# Travel-limited bound on inertial energy harvesting

An inertial harvester is a mass $m$ that moves inside a vibrating frame and does work on a transducer. Let the frame acceleration be sinusoidal, with amplitude $A$ and angular frequency $\omega$, and let the mass stay within $\pm Z$ of the centre of its travel. The mean power $P$ extracted from any periodic motion then obeys

$$P<P_{\mathrm{lim}}=\frac{2}{\pi}\,m\omega AZ ,$$

while sinusoidal relative motion yields at most

$$P_{\mathrm{sin}}=\frac12\,m\omega AZ .$$

This page derives both results, shows that $2/\pi$ cannot be replaced by a smaller constant, and works out the speed needed to come close to it. For one family of motions with a tuned spring, it also gives the net work of the transducer in each half transit.

## 1. Premises and conventions

1. **Drive.** The frame translates along one axis without rotating. Its position $y(t)$ in an inertial reference system is prescribed and does not respond to the motion of the mass. Its acceleration is $a(t)=\ddot y=A\sin\omega t$, where $A>0$ is the peak value. The period is $T=2\pi/\omega$.
2. **Travel.** The mass is rigid and moves along the same axis. Its displacement $z(t)$ relative to the frame is measured from the centre of the allowed range and satisfies $|z|\le Z$. The full travel is therefore $2Z$.
3. **Forces.** Three forces act on the mass. The first is a conservative force $-U'(z)$, with $U$ continuously differentiable, which includes the suspension, any elastic end stops and the weight. The second is a parasitic force $F_d$ with $F_d\dot z\le0$. The third is the transducer force $F_t$, which may follow any law. The elements that transmit these forces have no inertia of their own. All forces are bounded and piecewise continuous in time, so $z$ and $\dot z$ are continuous.
4. **Periodicity.** The motion has the period of the drive: $z(t+T)=z(t)$.
5. **Transducer.** The transducer exchanges energy with the mechanical motion and with an electrical circuit, and it may dissipate energy. It has no other energy source, and its stored energy returns to the same value after each period.

We write $\theta=\omega t$ for the drive phase and denote a mean over one period by

$$\langle g\rangle=\frac1T\int_0^T g\,dt=\frac1{2\pi}\int_0^{2\pi}g\,d\theta .$$

The **extracted power** and the **parasitic loss** are

$$P=-\langle F_t\dot z\rangle,\qquad P_d=-\langle F_d\dot z\rangle\ge0 .$$

The relative velocity appears because the transducer acts between mass and frame with equal and opposite forces. $P$ is a net quantity: intervals in which the transducer drives the mass count negatively. By premise 5 the net electrical output is $P$ minus the dissipation in the transducer, so an upper bound on $P$ also bounds the electrical output. No step below depends on whether the transducer is piezoelectric, magnetic or electrostatic.

## 2. Energy balance

The position of the mass in the inertial system is $y+z$. Newton's second law gives $m(\ddot z+a)=-U'(z)+F_t+F_d$, or

$$m\ddot z+U'(z)=-ma+F_t+F_d. \tag{1}$$

Seen from the frame, the drive is the inertial force $-ma$. Multiply (1) by $\dot z$ and define the energy of the relative motion, $E=\tfrac12m\dot z^2+U(z)$. The left side becomes $\dot E$:

$$\dot E=-ma\dot z+F_t\dot z+F_d\dot z. \tag{2}$$

By premise 4, $E$ has the same value at both ends of a period, so $\langle\dot E\rangle=0$. The mean of (2) is then

$$P+P_d=P_{\mathrm{in}},\qquad P_{\mathrm{in}}\equiv-m\langle a\dot z\rangle. \tag{3}$$

The potential has dropped out. The suspension influences which motion occurs, but for a given motion it does not enter $P_{\mathrm{in}}$. Since $P_d\ge0$, we have $P\le P_{\mathrm{in}}$.

$P_{\mathrm{in}}$ is also the mean power that the vibration source supplies. To see this, take the inertial system in which the frame has zero mean velocity, so that $\dot y=-(A/\omega)\cos\omega t$. Apart from the constant weight, which contributes nothing because $\langle\dot y\rangle=0$, the frame exerts the force $m(\ddot z+a)$ on the mass. The source therefore works at the mean rate

$$m\langle\ddot z\,\dot y\rangle+m\langle a\,\dot y\rangle .$$

The second term is the mean derivative of the periodic quantity $\tfrac12m\dot y^2$ and vanishes. Integration by parts turns the first into $-m\langle a\dot z\rangle$, which is $P_{\mathrm{in}}$.

## 3. The bound

Premise 2 restricts the displacement, whereas (3) contains the velocity. We therefore move the time derivative from $z$ to $a$:

$$P_{\mathrm{in}}=-\frac mT\Big[az\Big]_0^T+m\langle\dot a z\rangle .$$

The boundary term vanishes because $a$ and $z$ are both periodic. With $\dot a=\omega A\cos\omega t$,

$$P_{\mathrm{in}}=m\omega A\,\langle z\cos\theta\rangle. \tag{4}$$

At each instant $z\cos\theta\le Z|\cos\theta|$. The function $|\cos\theta|$ has period $\pi$, and its mean is

$$\langle|\cos\theta|\rangle=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac2\pi .$$

Inserting this in (4) gives

$$P\le P_{\mathrm{in}}\le\frac2\pi\,m\omega AZ=P_{\mathrm{lim}}. \tag{5}$$

### The inequality is strict

Subtracting (4) from $P_{\mathrm{lim}}=m\omega AZ\langle|\cos\theta|\rangle$ expresses the shortfall as the mean of a non-negative function:

$$P_{\mathrm{lim}}-P_{\mathrm{in}}=m\omega A\,\Big\langle|\cos\theta|\,\big[Z-z\,\mathrm{sgn}(\cos\theta)\big]\Big\rangle. \tag{6}$$

For this mean to vanish, $z$ must equal $+Z$ wherever $\cos\theta>0$ and $-Z$ wherever $\cos\theta<0$. That is the square wave

$$z_{\mathrm{sq}}=Z\,\mathrm{sgn}(\cos\theta),$$

which jumps at $\theta=\pi/2$ and $3\pi/2$. Premise 3 makes $z$ continuous, so every admissible motion has $P<P_{\mathrm{lim}}$.

The square wave explains the size of the bound. The limiting energy per period is

$$P_{\mathrm{lim}}T=4mAZ=2\,(mA)\,(2Z).$$

This is the work of two strokes, each covering the full travel $2Z$ at the instant when the inertial force has its peak magnitude $mA$ and points along the stroke.

### Motion that is not periodic

Premise 4 can be replaced by the condition that the speed stays bounded. Integrate (2) from $0$ to a time $\tau$, use $F_d\dot z\le0$, and integrate by parts as before, now keeping the boundary terms:

$$-\int_0^\tau F_t\dot z\,dt\le E(0)-E(\tau)-m\Big[az\Big]_0^\tau+m\omega AZ\int_0^\tau|\cos\omega t|\,dt .$$

With $z$ and $\dot z$ bounded, the terms before the last integral are bounded as well. After division by $\tau$ they tend to zero as $\tau\to\infty$, and the last term tends to $P_{\mathrm{lim}}$. The long-time mean of the extracted power therefore cannot exceed $P_{\mathrm{lim}}$ for subharmonic or irregular motion either.

## 4. Sinusoidal relative motion

Take $z=z_0+Z_1\cos(\theta-\varphi)$ with $Z_1\ge0$. Premise 2 requires $|z_0|+Z_1\le Z$. Since $\langle\cos\theta\rangle=0$ and $\langle\cos(\theta-\varphi)\cos\theta\rangle=\tfrac12\cos\varphi$, equation (4) gives

$$P_{\mathrm{in}}=\tfrac12\,m\omega AZ_1\cos\varphi\le\tfrac12\,m\omega AZ=P_{\mathrm{sin}}. \tag{7}$$

Equality holds for $z_0=0$, $Z_1=Z$ and $\varphi=0$, that is, for $z=Z\cos\omega t$. The velocity $-\omega Z\sin\omega t$ is then in phase with the inertial force $-mA\sin\omega t$.

A linear resonator attains this value. Choose $U=\tfrac12kz^2$ with $k=m\omega^2$, set $F_d=0$, and let the transducer act as a viscous damper, $F_t=-b_t\dot z$. Equation (1) becomes

$$m\ddot z+b_t\dot z+m\omega^2z=-mA\sin\omega t .$$

For $z=Z\cos\omega t$ the first and third terms cancel, and the equation holds if

$$b_t=\frac{mA}{\omega Z}. \tag{8}$$

The extracted power is $b_t\langle\dot z^2\rangle=\tfrac12b_t\omega^2Z^2=P_{\mathrm{sin}}$. The two limits are in the ratio

$$\frac{P_{\mathrm{lim}}}{P_{\mathrm{sin}}}=\frac4\pi .$$

At equal mass, drive and travel, no nonlinear spring or transducer control can therefore improve on this loss-free resonator by more than 27.3 percent.

### Where the factor 4/π comes from

Expand a general periodic motion in a Fourier series,

$$z=z_0+\sum_{n\ge1}\big(C_n\cos n\theta+S_n\sin n\theta\big).$$

By orthogonality, (4) reduces to $P_{\mathrm{in}}=\tfrac12m\omega AC_1$. The higher harmonics take no power from the drive. They can, however, flatten the peaks of the motion so that $C_1$ exceeds $Z$ while $|z|\le Z$ still holds. In these terms (5) states that $C_1\le4Z/\pi$, which is the fundamental amplitude of the square wave.

One added harmonic is enough to exceed $P_{\mathrm{sin}}$. The function $\cos\theta-\tfrac16\cos3\theta$ has the derivative $\sin\theta\,(\tfrac12-2\sin^2\theta)$. Its stationary values have magnitude $5/6$ at $\sin\theta=0$ and $\sqrt3/2$ at $\sin\theta=\pm\tfrac12$, and the second is the larger. The motion

$$z=\frac{2Z}{\sqrt3}\Big(\cos\theta-\frac16\cos3\theta\Big)$$

thus respects the travel limit and gives $P_{\mathrm{in}}=m\omega AZ/\sqrt3>P_{\mathrm{sin}}$.

## 5. The constant 2/π is the least upper bound

We now construct admissible motions whose power comes arbitrarily close to $P_{\mathrm{lim}}$. The mass rests at one end of its travel, crosses to the other end along half a cosine wave, and rests again. Let $\varepsilon$, with $0<\varepsilon\le1$, be the fraction of the period spent in transit. With $u=\theta-\pi/2$, the first half period is

$$z=\begin{cases}+Z, & -\pi/2\le u\le-\pi\varepsilon/2,\\ -Z\sin(u/\varepsilon), & |u|\le\pi\varepsilon/2,\\ -Z, & \pi\varepsilon/2\le u\le\pi/2,\end{cases} \tag{9}$$

and the second half follows from $z(\theta+\pi)=-z(\theta)$. For $\varepsilon=1$ this is the sinusoid $Z\cos\theta$. As $\varepsilon\to0$ it tends to the square wave.

Each transit begins and ends with zero velocity, so $\dot z$ is continuous and there is no impact. The peak speed and the peak relative acceleration are

$$|\dot z|_{\max}=\frac{\omega Z}{\varepsilon},\qquad|\ddot z|_{\max}=\frac{\omega^2Z}{\varepsilon^2}. \tag{10}$$

Solving (1) for the transducer force gives $F_t=m(\ddot z+a)+U'(z)-F_d$. This force is bounded and piecewise continuous for each $\varepsilon>0$, so the motion satisfies the premises.

To find the power we use (3), to which the resting intervals contribute nothing. During the first transit $a=A\cos u$ and $dz=-(Z/\varepsilon)\cos(u/\varepsilon)\,du$. With $s=u/\varepsilon$, the work of the inertial force over this transit is

$$-m\int a\,dz=mAZ\int_{-\pi/2}^{\pi/2}\cos(\varepsilon s)\cos s\,ds=2mAZ\,\eta(\varepsilon),$$

where

$$\eta(\varepsilon)=\int_0^{\pi/2}\cos(\varepsilon s)\cos s\,ds. \tag{11}$$

In the second transit both $a$ and $dz$ change sign, so the work is the same. The energy per period is $4mAZ\eta$, and therefore

$$P_{\mathrm{in}}=\eta(\varepsilon)\,P_{\mathrm{lim}}. \tag{12}$$

For $\varepsilon<1$, writing the product of cosines in (11) as a sum gives

$$\eta=\frac12\left[\frac{\sin\frac{\pi(1-\varepsilon)}2}{1-\varepsilon}+\frac{\sin\frac{\pi(1+\varepsilon)}2}{1+\varepsilon}\right]=\frac{\cos(\pi\varepsilon/2)}{1-\varepsilon^2}. \tag{13}$$

At $\varepsilon=1$, (11) gives $\eta=\pi/4$, in agreement with (7). For the opposite limit, insert $1-\tfrac12x^2\le\cos x\le1$ in (11) and use $\int_0^{\pi/2}s^2\cos s\,ds=\pi^2/4-2$:

$$1-\Big(\frac{\pi^2}8-1\Big)\varepsilon^2\le\eta(\varepsilon)\le1. \tag{14}$$

Hence $\eta\to1$ as $\varepsilon\to0$. With $F_d=0$ the extracted power equals $P_{\mathrm{in}}$ and comes arbitrarily close to $P_{\mathrm{lim}}$. No constant smaller than $2/\pi$ can stand in (5).

## 6. Approaching the bound requires unbounded speed

The peak speed in (10) diverges as $\varepsilon\to0$. Such a divergence occurs for every choice of waveform. To prove it, suppose that $|\dot z|\le V$, and define $\delta=\omega Z/V$, taking $V$ large enough that $\delta\le\pi/2$. Regard $z$ as a function of phase and pair the points $\theta=\pi/2\mp v$:

$$\int_0^\pi z\cos\theta\,d\theta=\int_0^{\pi/2}\Big[z\big(\tfrac\pi2-v\big)-z\big(\tfrac\pi2+v\big)\Big]\sin v\,dv .$$

The travel limit bounds the bracket by $2Z$. The two points are a time $2v/\omega$ apart, so the speed limit bounds it by $2Vv/\omega=2Zv/\delta$. Using the smaller bound at each $v$,

$$\int_0^\pi z\cos\theta\,d\theta\le2Z\left[\int_0^\delta\frac v\delta\sin v\,dv+\int_\delta^{\pi/2}\sin v\,dv\right]=2Z\,\frac{\sin\delta}{\delta}.$$

Pairing points about $3\pi/2$ gives the same bound for the second half period. Equation (4) then yields

$$P_{\mathrm{in}}\le P_{\mathrm{lim}}\,\frac{\sin\delta}{\delta}. \tag{15}$$

The factor $\sin\delta/\delta$ is less than one for every finite $V$. Any sequence of motions whose power tends to $P_{\mathrm{lim}}$ therefore has peak speeds that grow without limit.

## 7. Viscous parasitic loss

Add the premise $F_d=-b\dot z$ with a constant $b>0$, and define the dimensionless loss parameter

$$\beta=\frac{b\,\omega Z}{mA}.$$

Completing the square in (3) gives a second bound, which does not involve the travel:

$$P=\Big\langle\frac{m^2a^2}{4b}-b\Big(\dot z+\frac{ma}{2b}\Big)^2\Big\rangle\le\frac{m^2A^2}{8b}. \tag{16}$$

Equality requires $\dot z=-ma/(2b)$, which is a sinusoid of amplitude $mA/(2b\omega)=Z/(2\beta)$. For $\beta\ge\tfrac12$ this sinusoid fits within the travel, and it is the best of all periodic motions.

For $\beta<\tfrac12$ it does not fit. A sinusoid with the best phase, $\varphi=0$, yields $P=\tfrac12m\omega AZ_1-\tfrac12b\omega^2Z_1^2$. This increases with $Z_1$ up to $Z/(2\beta)$, so the best admissible sinusoid has $Z_1=Z$ and gives

$$P=(1-\beta)\,P_{\mathrm{sin}}. \tag{17}$$

With a suitable $\varepsilon$, the motions (9) do better in this range. They are in transit for a fraction $\varepsilon$ of the time, with mean square speed $\omega^2Z^2/(2\varepsilon^2)$ during the transit. Therefore

$$P_d=\frac{b\,\omega^2Z^2}{2\varepsilon},\qquad\frac{P}{P_{\mathrm{lim}}}=\eta(\varepsilon)-\frac{\pi\beta}{4\varepsilon}. \tag{18}$$

Differentiating (11) twice gives $\eta''=-\int_0^{\pi/2}s^2\cos(\varepsilon s)\cos s\,ds<0$, and $-1/\varepsilon$ is concave too. Thus $P$ is strictly concave in $\varepsilon$. The slope of $P/P_{\mathrm{lim}}$ tends to $+\infty$ as $\varepsilon\to0$. At $\varepsilon=1$, where $\eta'=-\int_0^{\pi/2}s\sin s\cos s\,ds=-\pi/8$, the slope is $(\pi/4)(\beta-\tfrac12)$, which is negative. There is consequently a single maximum, at the value $\varepsilon_*$ between 0 and 1 that solves

$$\eta'(\varepsilon_*)+\frac{\pi\beta}{4\varepsilon_*^2}=0. \tag{19}$$

The power there exceeds (17). It is the maximum within the family (9), so the least upper bound over all admissible motions lies between $P(\varepsilon_*)$ and $P_{\mathrm{lim}}$.

### Net work of the transducer in each half transit

Take the tuned spring $U=\tfrac12m\omega^2z^2$. Between the start of a transit and its midpoint, $E$ rises from $\tfrac12m\omega^2Z^2$ to $\tfrac12m\omega^2Z^2/\varepsilon^2$. The input power $-ma\dot z$ and the loss $b\dot z^2$ are both even in $u$, so each of the four half transits in a period receives the same net energy $PT/4$ from drive and loss together. Integrating (2) over the first half transit gives the net work done by the transducer on the mass:

$$W=\frac12m\omega^2Z^2\Big(\frac1{\varepsilon^2}-1\Big)-\frac{PT}{4}. \tag{20}$$

In the second half transit $E$ falls by the same amount, and the transducer takes out the net energy $W+PT/2$. When $W>0$, the motion requires a transducer that works as an actuator during part of each stroke.

## 8. Numerical illustration

Consider a model chip-scale silicon proof mass with a full travel of 20 µm, so that $Z$ = 10 µm. We assume a mass of 10 mg, a linear suspension tuned to the drive, and a parasitic quality factor $Q_p=m\omega/b$ of 200. The results are those of this model. The frame vibrates at 100 Hz with a peak acceleration of 1 m/s².

The two travel limits are

- $P_{\mathrm{lim}}$ = 40 nW, or 0.400 nJ per period;
- $P_{\mathrm{sin}}$ = 31.4 nW.

The tuned suspension has $k$ = 3.95 N/m. Without parasitic loss, the transducer damping (8) that attains $P_{\mathrm{sin}}$ is $b_t$ = 0.00159 kg/s.

The assumed quality factor gives $b$ = 3.14 × 10⁻⁵ kg/s and $\beta$ = 0.0197, which is below $\tfrac12$. The damping bound (16) is 398 nW, so the travel bound is the tighter of the two. Solving (19) gives $\varepsilon_*$ = 0.323. Equations (10), (12) and (18) then give the following values.

| $\varepsilon$ | $P_{\mathrm{in}}$ (nW) | $P_d$ (nW) | $P$ (nW) | Peak speed (mm/s) | Peak relative acceleration (m/s²) |
|---|---|---|---|---|---|
| 1 (sinusoid) | 31.4 | 0.620 | 30.8 | 6.28 | 3.95 |
| 1/2 | 37.7 | 1.24 | 36.5 | 12.6 | 15.8 |
| 0.323 (optimum) | 39.0 | 1.92 | 37.1 | 19.4 | 37.8 |
| 1/10 | 39.9 | 6.20 | 33.7 | 62.8 | 395 |

As the transit shortens, $P_{\mathrm{in}}$ rises towards $P_{\mathrm{lim}}$, but below $\varepsilon_*$ the added viscous loss outweighs the gain. At the optimum, (20) shows that, on balance, the transducer must put 1.60 nJ into the mass in the first half of each stroke and take out 1.78 nJ in the second half, for a net 0.186 nJ per stroke. The extracted power is then 37.1 nW, which is 20.5 percent more than the best sinusoid delivers and 92.8 percent of the travel-limited bound.

The mean power of the motions (9), both the input $P_{\mathrm{in}}$ and the extracted part $P$, is plotted against $\varepsilon$ for this model, with $\beta$ = 0.0197 held fixed. The input climbs from $P_{\mathrm{sin}}$ at $\varepsilon=1$ towards $P_{\mathrm{lim}}$, while the gap between the curves, which is the loss $P_d$, grows as $1/\varepsilon$. The extracted power therefore has a broad maximum at $\varepsilon_*$ = 0.323 and falls steeply, to below $P_{\mathrm{sin}}$, for very short transits.

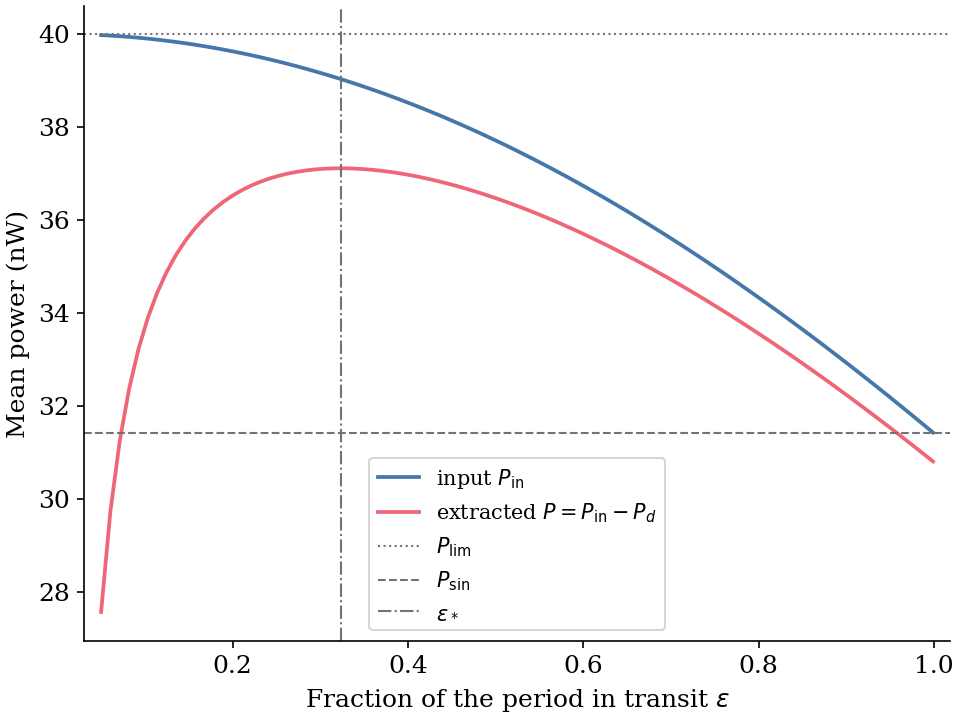

